# A jump on heating

A classical particle moves in the double well $V=-|k|x^2/2+qx^4$, with $k$ and $q$ fixed. Its position density is approximated by a single Gaussian, either centred at $x=0$ or displaced into one well. Each stationary choice of centre and width gives a free energy $\mathcal F$ that lies above the exact $F$. The figure shows by how much.

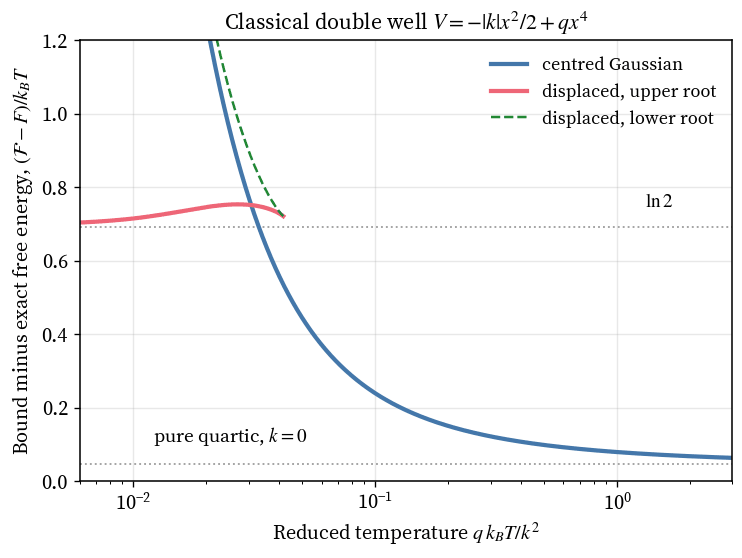

## Questions

Heat the particle slowly from the left edge of the figure, always using the Gaussian with the lowest $\mathcal F$.

1. At what reduced temperature $\theta=qk_BT/k^2$ does the chosen solution change? Has the old one ceased to exist there?
2. By how much does the entropy $-d\mathcal F/dT$ change at that point, in units of $k_B$? You are not given $F$.
3. By what factor does the standard deviation of the Gaussian change? Would the real particle show such a change?

## Solution

**1.** At a given temperature, $F$ is the same for all curves, so the lowest curve has the lowest $\mathcal F$. Salmon is lowest until blue crosses it at $\theta\approx0.031$. The salmon curve continues to about 0.042, so the displaced solution still exists when it is abandoned. The green branch is never lowest.

**2.** Call the plotted height $g$, so that $\mathcal F=F+k_BTg$. In the difference between centred (c) and displaced (d) solutions, $F$ cancels:

$$\mathcal F_c-\mathcal F_d=k_BT\,(g_c-g_d).$$

Differentiate with respect to $T$. At the crossing $g_c=g_d$, so only the slopes survive:

$$S_c-S_d=-k_B\,\frac{d(g_c-g_d)}{d\ln\theta}.$$

The logarithmic axis is therefore the right one for reading entropy. Blue falls from 1.0 at $\theta\approx0.024$ to 0.6 at $\theta\approx0.038$, which gives a slope near the crossing of

$$\frac{0.6-1.0}{\ln(0.038/0.024)}\approx-0.87.$$

Salmon is almost flat there, with a slope of about $-0.04$. The entropy jumps **up by about $0.8\,k_B$**. The dotted line at $\ln2$ does not supply this answer: it marks a height, whereas the jump is a difference of slopes.

**3.** At equal temperature, the entropies of two classical Gaussians differ only through their standard deviations $\sigma$:

$$S_c-S_d=k_B\ln(\sigma_c/\sigma_d).$$

Hence $\sigma_c/\sigma_d\approx e^{0.8}\approx2.2$. The narrow Gaussian in one well is suddenly replaced by a broad one spanning both.

The real particle does nothing of the kind. Its exact density is always symmetric and changes smoothly with temperature, as does $F$. The apparent first-order transition comes from forcing a choice between two poor descriptions: at the crossing, both bounds are about $0.75\,k_BT$ too high.